\textbf{Student (wrong attempt).} A symmetric diblock lies on a nearly neutral brush on corrugated oxide, with profile $u_0\cos qx$, pitch 400 nm and amplitude $u_0=$ 90 nm. I take a semi-infinite film and count energies per projected area. The far surface costs the same in both orientations. With $u(x,Z)$ the displacement of the layer whose flat height is $Z$, I minimise
\begin{equation}
F=\int_0^\infty\left\langle \frac B2(\partial_Z u)^2+\frac K2(\partial_x^2u)^2\right\rangle_x dZ .
\end{equation}
Here $B$ is the compression modulus and $K$ the bending modulus. With $\lambda=\sqrt{K/B}$, the minimiser and its energy are
\begin{equation}
u=u_0\cos(qx)\,e^{-\lambda q^2Z},\qquad F=\frac{\Gamma q^2u_0^2}{4},\qquad \Gamma=\sqrt{KB}.
\end{equation}
I assume $\lambda=$ 5 nm and $B=$ 0.2 J\,cm$^{-3}$, so $\Gamma=\lambda B=$ 1 mJ\,m$^{-2}$. The parallel film pays $F=$ 0.500 mJ\,m$^{-2}$.

Standing layers are taken to have no elastic cost, and each block covers half the substrate. They pay $\Delta\gamma/2$ more than a parallel film with the preferred block at the wall, where $\Delta\gamma=|\gamma_{AS}-\gamma_{BS}|$. For an assumed $\Delta\gamma=$ 0.8 mJ\,m$^{-2}$ that is 0.400 mJ\,m$^{-2}$. Standing layers win.

\textbf{Lecturer.} That conclusion is wrong. What is your steepest slope?

\textbf{Student.} $a=qu_0=$ 1.41. But the pitch exceeds ten times the assumed lamellar period of 25 nm. Surely the continuum theory holds?

\textbf{Lecturer.} A long pitch does not make the slope small. Look at your layers next to the wall, where $\cos qx=0$. There $\partial_Zu=0$, so your energy records no compression. Yet the layers are tilted with unchanged vertical spacing, so their perpendicular spacing has shrunk by the factor
\begin{equation}
\frac{1}{\sqrt{1+a^2}}=\text{0.577} .
\end{equation}
That is the symptom. It comes from your first equation, which takes $\partial_Zu$ as the strain and $\partial_x^2u$ as the curvature at this slope.

\textbf{Student.} Then I need a numerical solution?

\textbf{Lecturer.} No. Let the layers be level lines of $\phi(x,z)$, with $\phi=0$ on the substrate and $|\nabla\phi|=1$ at the relaxed spacing. Set $\mathbf n=\nabla\phi/|\nabla\phi|=(\sin\theta,\cos\theta)$ and $\kappa=\nabla\cdot\mathbf n$. Our model is the rotation-invariant energy density
\begin{equation}
\begin{aligned}
f&=\frac B2(|\nabla\phi|-1)^2+\frac K2\kappa^2\\
&=\frac B2(|\nabla\phi|-1-\lambda\kappa)^2+\Gamma(|\nabla\phi|-1)\kappa .
\end{aligned}
\end{equation}
The last factor is a divergence:
\begin{equation}
(|\nabla\phi|-1)\kappa=\nabla\cdot\left[\theta\,(\partial_z\phi,-\partial_x\phi)-\mathbf n\right].
\end{equation}
Integrate over one period of defect-free layers that become flat far above. The first vector runs along the substrate and carries no flux through it. The second gives the substrate's arc length minus the pitch. Hence, per projected area,
\begin{equation}
F\ge\Gamma(r-1),\qquad r=\frac1{2\pi}\int_0^{2\pi}\sqrt{1+a^2\sin^2t}\,dt .
\end{equation}

\textbf{Student.} That is a lower bound. Why should the film reach it?

\textbf{Lecturer.} Make the square vanish: $|\nabla\phi|=1+\lambda\kappa$. For layers $z=h(x,\phi)$ this reads
\begin{equation}
\partial_\phi h=\frac{\sqrt{1+h_x^2}}{1-\lambda h_{xx}/(1+h_x^2)^{3/2}},\qquad h(x,0)=u_0\cos qx .
\end{equation}
The right side increases with $h_{xx}$, so this is a nonlinear diffusion equation in $\phi$. It starts with a positive denominator if $\lambda q^2u_0<1$; here the product is 0.111. By the parabolic maximum principle, $h_x$ and $\partial_\phi h$ stay within their initial bounds. The slope, periodic with zero mean, decays to zero. So the bound is reached:
\begin{equation}
F=\Gamma(r-1).
\end{equation}

\textbf{Student.} And my old formula?

\textbf{Lecturer.} For $a\to0$, $r-1\to a^2/4$, which returns it. Here $r=$ 1.39, so $F=$ 0.390 mJ\,m$^{-2}$.

\textbf{Student.} The extra area serves both orientations. Doesn't it cancel?

\textbf{Lecturer.} It multiplies both wall energies, and therefore their difference. Standing layers win when
\begin{equation}
\Gamma(r-1)>\frac{r\,\Delta\gamma}{2}
\quad\Longleftrightarrow\quad
\Delta\gamma<2\Gamma\left(1-\frac1r\right).
\end{equation}
The right side of the first inequality is 0.556 mJ\,m$^{-2}$, which exceeds $F$. Parallel layers win.

\textbf{Student.} So how far off was I?

\textbf{Lecturer.} Your elastic penalty was too large by 28.0\,\%. You put the largest $\Delta\gamma$ that roughness can overcome at 0.999 mJ\,m$^{-2}$; the model gives 0.562 mJ\,m$^{-2}$. That limit was too high by a factor of 1.78, and the assumed brush lies between the two values, so the predicted orientation flipped.

Amplitude $u_0$ is varied in the plot, which shows the largest $\Delta\gamma$ that roughness can overcome at a fixed pitch of 400 nm and $\Gamma=$ 1 mJ\,m$^{-2}$. Your limit and the model's agree for shallow corrugations, but yours climbs ever further above the model's as the slope grows. Standing layers win only below the model's curve, and at $u_0=$ 90 nm the assumed brush lies above it.

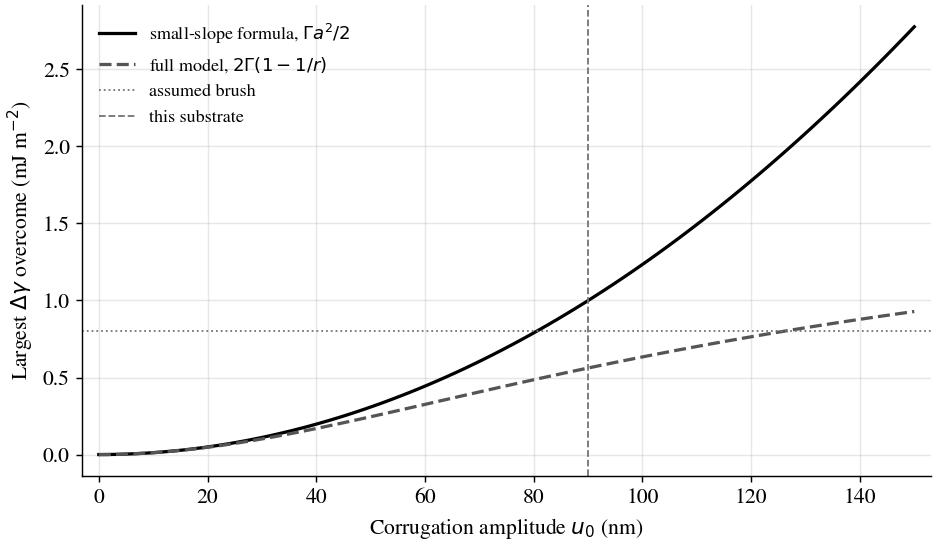

